\section{Strength borrowed by triplet lines in Pd-like Te$^{6+}$}

The excitation $4d^{10}\to 4d^{9}4f$ of a Pd-like ion reaches three levels with $J=1$, which in $LS$ coupling are $^1P_1$, $^3P_1$ and $^3D_1$. A model made of these three levels can be solved in closed form. It shows how spin-orbit coupling moves line strength from the singlet to the triplets, and it yields the weak-coupling law for the amount moved.

\subsection{Premises and conventions}

The ground state is a closed $4d^{10}$ shell, $^1S_0$, and the configuration $4d^9 4f$ is treated as isolated. It is described by one hole (angular momenta $\mathbf l_h$ with $l_h=2$, and $\mathbf s_h$) and one electron ($\mathbf l_e$ with $l_e=3$, and $\mathbf s_e$), all in units of $\hbar$. The spin-orbit energy of a single electron is $\zeta\,\mathbf l\cdot\mathbf s$ in $4d$ and $\zeta'\,\mathbf l\cdot\mathbf s$ in $4f$, with $\zeta,\zeta'\ge 0$. Over a full subshell these energies add up to zero, so a missing $4d$ electron contributes with the opposite sign:
\begin{equation}
V=-\zeta\,\mathbf l_h\cdot\mathbf s_h+\zeta'\,\mathbf l_e\cdot\mathbf s_e .
\label{eq:V}
\end{equation}
Without spin-orbit coupling the two triplets share one energy, chosen as zero, and the singlet lies at $D>0$. With $|s\rangle$ for the $^1P_1$ state, the Hamiltonian within $J=1$ is
\begin{equation}
H=D\,|s\rangle\langle s|+V .
\label{eq:H}
\end{equation}

The electric dipole operator does not act on spin and carries one unit of orbital angular momentum. From $^1S_0$ it therefore reaches $|s\rangle$ alone. An eigenstate $|n\rangle$ of $H$ receives the share
\begin{equation}
p_n=|\langle n|s\rangle|^2,\qquad \sum_n p_n=1,
\label{eq:share}
\end{equation}
of the total line strength. Line strength here means the squared dipole matrix element, without any factor of the transition energy. Let $E_0$ be the highest eigenvalue, which tends to $D$ when $\zeta,\zeta'\to0$. The borrowed share is $b=1-p_0$, the sum of the shares of the other two lines.

\subsection{The three levels in $jj$ coupling}

The operator $V$ is diagonal when hole and electron each have a definite $j$. The values of $\mathbf l\cdot\mathbf s$ are $-3/2$ and $1$ for $d_{3/2}$ and $d_{5/2}$, and $-2$ and $3/2$ for $f_{5/2}$ and $f_{7/2}$. Of the four pairs $(j_h,j_e)$, the pair $(3/2,7/2)$ has $J\ge2$ and drops out. The other three give one $J=1$ state each, with spin-orbit energies
\begin{equation}
\begin{aligned}
e_1&=\tfrac32\zeta-2\zeta' &&\text{for } (3/2,5/2),\\
e_2&=-\zeta-2\zeta' &&\text{for } (5/2,5/2),\\
e_3&=-\zeta+\tfrac32\zeta' &&\text{for } (5/2,7/2).
\end{aligned}
\label{eq:e}
\end{equation}

The model also needs the weights $w_k$ of these states in $|s\rangle$. In a spin singlet the expectation value of a spin vector vanishes, hence $\langle s|\mathbf l_h\cdot\mathbf s_h|s\rangle=0$ and $\langle s|\mathbf l_e\cdot\mathbf s_e|s\rangle=0$. The first condition reads
\begin{equation}
-\tfrac32 w_1+(1-w_1)=0,
\end{equation}
and the second reads
\begin{equation}
-2(1-w_3)+\tfrac32 w_3=0 .
\end{equation}
Together with $w_1+w_2+w_3=1$ they fix
\begin{equation}
w_1=\tfrac25,\qquad w_2=\tfrac1{35},\qquad w_3=\tfrac47 .
\label{eq:w}
\end{equation}
The phases of the basis states are chosen so that the components of $|s\rangle$ are $\sqrt{w_k}$. The matrix of the model is then
\begin{equation}
H_{jk}=e_k\,\delta_{jk}+D\sqrt{w_jw_k}\, .
\label{eq:matrix}
\end{equation}

The moments $M_n=\sum_k w_k e_k^n$ follow from Eqs.~(\ref{eq:e}) and (\ref{eq:w}). They are $M_1=0$ and
\begin{align}
M_2&=\tfrac12\left(3\zeta^2+6\zeta'^2-8\zeta\zeta'\right),
\label{eq:M2}\\
M_3&=\tfrac34\zeta^3-3\zeta^2\zeta'+3\zeta\zeta'^2-\tfrac32\zeta'^3 .
\label{eq:M3}
\end{align}

\subsection{Closed solution}

Let $v_k$ be the components of an eigenvector with energy $E$. The eigenvalue equation gives $(E-e_k)v_k=D\sqrt{w_k}\,\langle s|v\rangle$. For $\langle s|v\rangle\ne0$ and $E\ne e_k$, multiplying by $\sqrt{w_k}/(E-e_k)$ and summing over $k$ yields
\begin{equation}
\frac1D=\sum_{k=1}^{3}\frac{w_k}{E-e_k}.
\label{eq:secular}
\end{equation}
Cleared of denominators, this is the characteristic equation
\begin{equation}
E^3-AE^2+BE-C=0,
\label{eq:cubic}
\end{equation}
whose coefficients are
\begin{equation}
A=T+D,\qquad B=U-M_2+TD,\qquad C=e_1e_2e_3+DU,
\end{equation}
with
\begin{equation}
T=e_1+e_2+e_3=-\tfrac12(\zeta+5\zeta'),\qquad
U=\zeta'^2-\tfrac14\zeta\zeta'-\tfrac12\zeta^2 .
\label{eq:TU}
\end{equation}

The matrix is real and symmetric, so all three roots are real. With
\begin{equation}
P=\frac{A^2-3B}{9},\qquad Q=\frac{2A^3-9AB+27C}{54},\qquad
\theta=\frac13\arccos\frac{Q}{P^{3/2}},
\end{equation}
the substitution $E=A/3+2\sqrt P\cos\varphi$ turns Eq.~(\ref{eq:cubic}) into $\cos3\varphi=Q/P^{3/2}$. The roots are
\begin{equation}
\begin{aligned}
E_0&=\tfrac A3+2\sqrt P\cos\theta,\\
E_+&=\tfrac A3+2\sqrt P\cos\!\left(\theta-\tfrac{2\pi}3\right),\\
E_-&=\tfrac A3+2\sqrt P\cos\!\left(\theta+\tfrac{2\pi}3\right).
\end{aligned}
\label{eq:roots}
\end{equation}
Since $0\le\theta\le\pi/3$, they are ordered as $E_0\ge E_+\ge E_-$.

The shares need no eigenvectors. By the Hellmann--Feynman theorem and $\partial H/\partial D=|s\rangle\langle s|$, a nondegenerate level obeys
\begin{equation}
p_n=\frac{dE_n}{dD}.
\label{eq:HF}
\end{equation}
The share of a line is the slope of its level against the gap. Differentiating Eq.~(\ref{eq:cubic}) with respect to $D$ gives
\begin{equation}
p_n=\frac{E_n^2-TE_n+U}{3E_n^2-2AE_n+B}.
\label{eq:pn}
\end{equation}
Equations (\ref{eq:roots}) and (\ref{eq:pn}) solve the model for any ratio of $\zeta$, $\zeta'$ and $D$ at which the levels are distinct.

\subsection{Weak coupling}

For $\zeta,\zeta'\ll D$ the root $E_0$ is close to $D$, and Eq.~(\ref{eq:secular}) can be expanded in $e_k/E_0$. Because $M_1=0$,
\begin{equation}
\frac1D=\frac1{E_0}+\frac{M_2}{E_0^3}+\frac{M_3}{E_0^4}+\cdots .
\end{equation}
Solving by iteration gives
\begin{equation}
E_0=D+\frac{M_2}{D}+\frac{M_3}{D^2}+O(D^{-3}).
\end{equation}
Equation (\ref{eq:HF}) then yields the borrowed share
\begin{equation}
b=1-\frac{dE_0}{dD}
=\frac{3\zeta^2+6\zeta'^2-8\zeta\zeta'}{2D^2}+\frac{2M_3}{D^3}+O(D^{-4}).
\label{eq:b}
\end{equation}

The leading term is the sum over both triplet lines. Its division between them follows from the lower roots. For large $D$ these approach the zeros $\tau_\pm$ of $E^2-TE+U$,
\begin{equation}
\tau_\pm=\tfrac12\left(T\pm\sqrt{T^2-4U}\right).
\end{equation}
Write Eq.~(\ref{eq:cubic}) as $c(E)=D\,(E^2-TE+U)$ with $c(E)=\prod_k(E-e_k)$. Division of polynomials gives $c(E)=E(E^2-TE+U)-M_2E-e_1e_2e_3$, so that $c(\tau_\pm)=-(M_2\tau_\pm+e_1e_2e_3)$. To first order in $1/D$ the level is
\begin{equation}
E_\pm=\tau_\pm+\frac{c(\tau_\pm)}{D(\tau_\pm-\tau_\mp)},
\end{equation}
and its slope with $D$ is
\begin{equation}
p_\pm=\frac{M_2\tau_\pm+e_1e_2e_3}{D^2(\tau_\pm-\tau_\mp)} .
\label{eq:ppm}
\end{equation}
In the sum $p_++p_-$ the terms with $e_1e_2e_3$ cancel, and $M_2/D^2$ remains, in agreement with Eq.~(\ref{eq:b}).

\subsection{Comparison with the general statement}

The leading term can be obtained from perturbation theory without the $jj$ basis. To first order in $V$, the singlet acquires the amplitude $\langle t|V|s\rangle/D$ of each triplet state $|t\rangle$. Since $V$ conserves $J$, stays within the configuration and has $\langle s|V|s\rangle=0$, closure gives
\begin{equation}
b\simeq\frac1{D^2}\sum_t|\langle t|V|s\rangle|^2=\frac{\langle s|V^2|s\rangle}{D^2}.
\label{eq:closure}
\end{equation}
On a singlet $(\mathbf s_h+\mathbf s_e)|s\rangle=0$, hence
\begin{equation}
V|s\rangle=-(\zeta\,\mathbf l_h+\zeta'\,\mathbf l_e)\cdot\mathbf s_h\,|s\rangle .
\end{equation}
The spin average in the singlet is $\langle s_{h,i}s_{h,j}\rangle=\delta_{ij}/4$, which leaves
\begin{equation}
\langle s|V^2|s\rangle=\tfrac14\left(\zeta^2\,\langle\mathbf l_h^2\rangle+\zeta'^2\,\langle\mathbf l_e^2\rangle
+2\zeta\zeta'\,\langle\mathbf l_h\cdot\mathbf l_e\rangle\right).
\end{equation}
Here $\langle\mathbf l_h^2\rangle=6$ and $\langle\mathbf l_e^2\rangle=12$. For $L=1$ the cross term is $\langle\mathbf l_h\cdot\mathbf l_e\rangle=(2-6-12)/2=-8$. The result equals $M_2$ of Eq.~(\ref{eq:M2}), so the general statement and the leading term of the solved model coincide.

The negative cross term means that the two spin-orbit contributions partly cancel. Completing the square,
\begin{equation}
M_2=3\left(\zeta'-\tfrac23\zeta\right)^2+\tfrac16\zeta^2 ,
\label{eq:square}
\end{equation}
shows that the cancellation is never complete for $\zeta>0$. At fixed $\zeta$ and $D$ the leading share is smallest at $\zeta'=2\zeta/3$, where it equals $\zeta^2/(6D^2)$.

\subsection{Two levels when the $4f$ coupling vanishes}

For $\zeta'=0$ the energies $e_2$ and $e_3$ are both $-\zeta$. One combination of these two states is orthogonal to $|s\rangle$. It stays at $-\zeta$ and has no strength. The other combination has weight $w_2+w_3=3/5$ in $|s\rangle$, and a two-level problem remains:
\begin{equation}
H_2=\begin{pmatrix}
\tfrac32\zeta+\tfrac25D & \tfrac{\sqrt6}{5}D\\[2pt]
\tfrac{\sqrt6}{5}D & -\zeta+\tfrac35D
\end{pmatrix}.
\label{eq:H2}
\end{equation}
Its eigenvalues are
\begin{equation}
E=\tfrac12\left(D+\tfrac12\zeta\pm\sqrt{\left(D-\tfrac12\zeta\right)^2+6\zeta^2}\right),
\end{equation}
and the slope of the upper one gives the borrowed share
\begin{equation}
b=\frac12\left[1-\frac{D-\zeta/2}{\sqrt{(D-\zeta/2)^2+6\zeta^2}}\right]
=\frac{3\zeta^2}{2D^2}+\frac{3\zeta^3}{2D^3}+O(D^{-4}).
\label{eq:b2}
\end{equation}
Both terms agree with Eq.~(\ref{eq:b}) at $\zeta'=0$. In this limit a single triplet line takes the whole borrowed share.

\subsection{Numbers for a model of Te$^{6+}$}

As a model of the Te$^{6+}$ line group, take the assumed values $\zeta=$ 0.6 eV, $\zeta'=$ 0.02 eV and $D=$ 10 eV. The results below belong to this model. Equations (\ref{eq:roots}) and (\ref{eq:pn}) give the following levels, with energies counted from the common triplet energy before spin-orbit coupling.

\begin{center}
\begin{tabular}{lcc}
\hline
Level & Energy (eV) & Share of strength (\%)\\
\hline
$E_0$ & 10.051 & 99.485\\
$E_+$ & 0.236 & 0.514\\
$E_-$ & -0.637 & 3.43 × 10⁻⁴\\
\hline
\end{tabular}
\end{center}

The two lower lines together borrow 0.515\% of the strength, while the leading term of Eq.~(\ref{eq:b}) gives 0.493\%. The line at $E_-$ takes less than one hundredth of the share of the line at $E_+$. This is the trace of the dark state of the two-level limit, which a small $\zeta'$ makes weakly visible. Setting $\zeta'=0$ with the other values unchanged, Eq.~(\ref{eq:b2}) gives a borrowed share of 0.564\%. The assumed $4f$ coupling thus lowers the borrowed share, as the negative cross term in $M_2$ requires.

The approach to the general statement appears when $D$ is increased at fixed $\zeta$ and $\zeta'$. The next table compares the ratio of the solved share to the leading term with the prediction $1+2M_3/(M_2D)$ of Eq.~(\ref{eq:b}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ (eV) & $b$, solved (\%) & $M_2/D^2$ (\%) & Ratio & $1+2M_3/(M_2D)$\\
\hline
10 & 0.515 & 0.493 & 1.0435 & 1.0572\\
20 & 0.126 & 0.123 & 1.0253 & 1.0286\\
40 & 0.0312 & 0.0308 & 1.0135 & 1.0143\\
\hline
\end{tabular}
\end{center}

The ratio falls toward 1 as the gap grows. Its excess over 1 is, to leading order, $2M_3/(M_2D)$ and therefore inversely proportional to $D$. The solved three-level model thus confirms the law
\begin{equation}
b\simeq\frac{3\zeta^2+6\zeta'^2-8\zeta\zeta'}{2D^2},\qquad \zeta,\zeta'\ll D,
\end{equation}
for an isolated configuration $4d^94f$ with a common singlet-triplet gap.

Toward small gaps the solved share bends away below the leading term $M_2/D^2$. Both are plotted against $D$ on logarithmic axes, with $\zeta=$ 0.6 eV and $\zeta'=$ 0.02 eV held fixed. At large $D$ the two curves nearly coincide and follow the straight line of the inverse-square law.

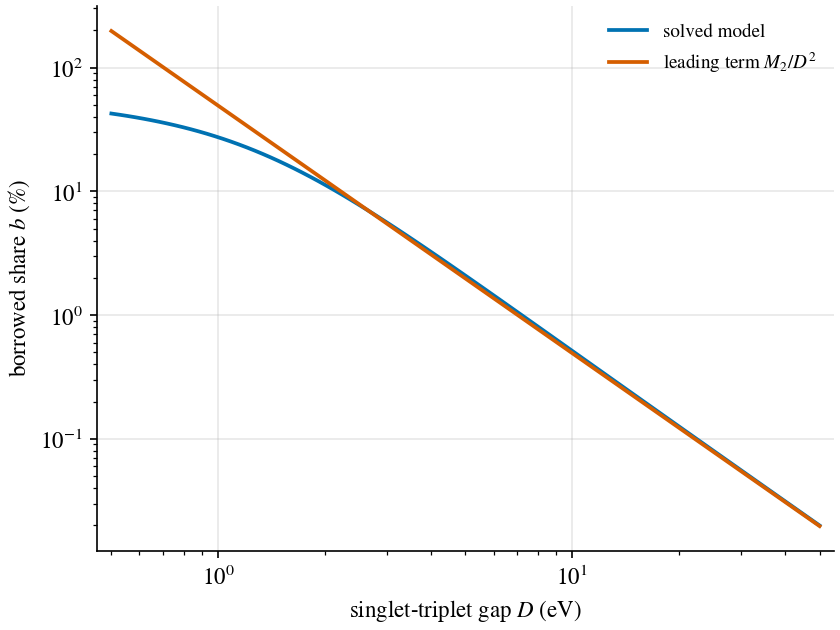

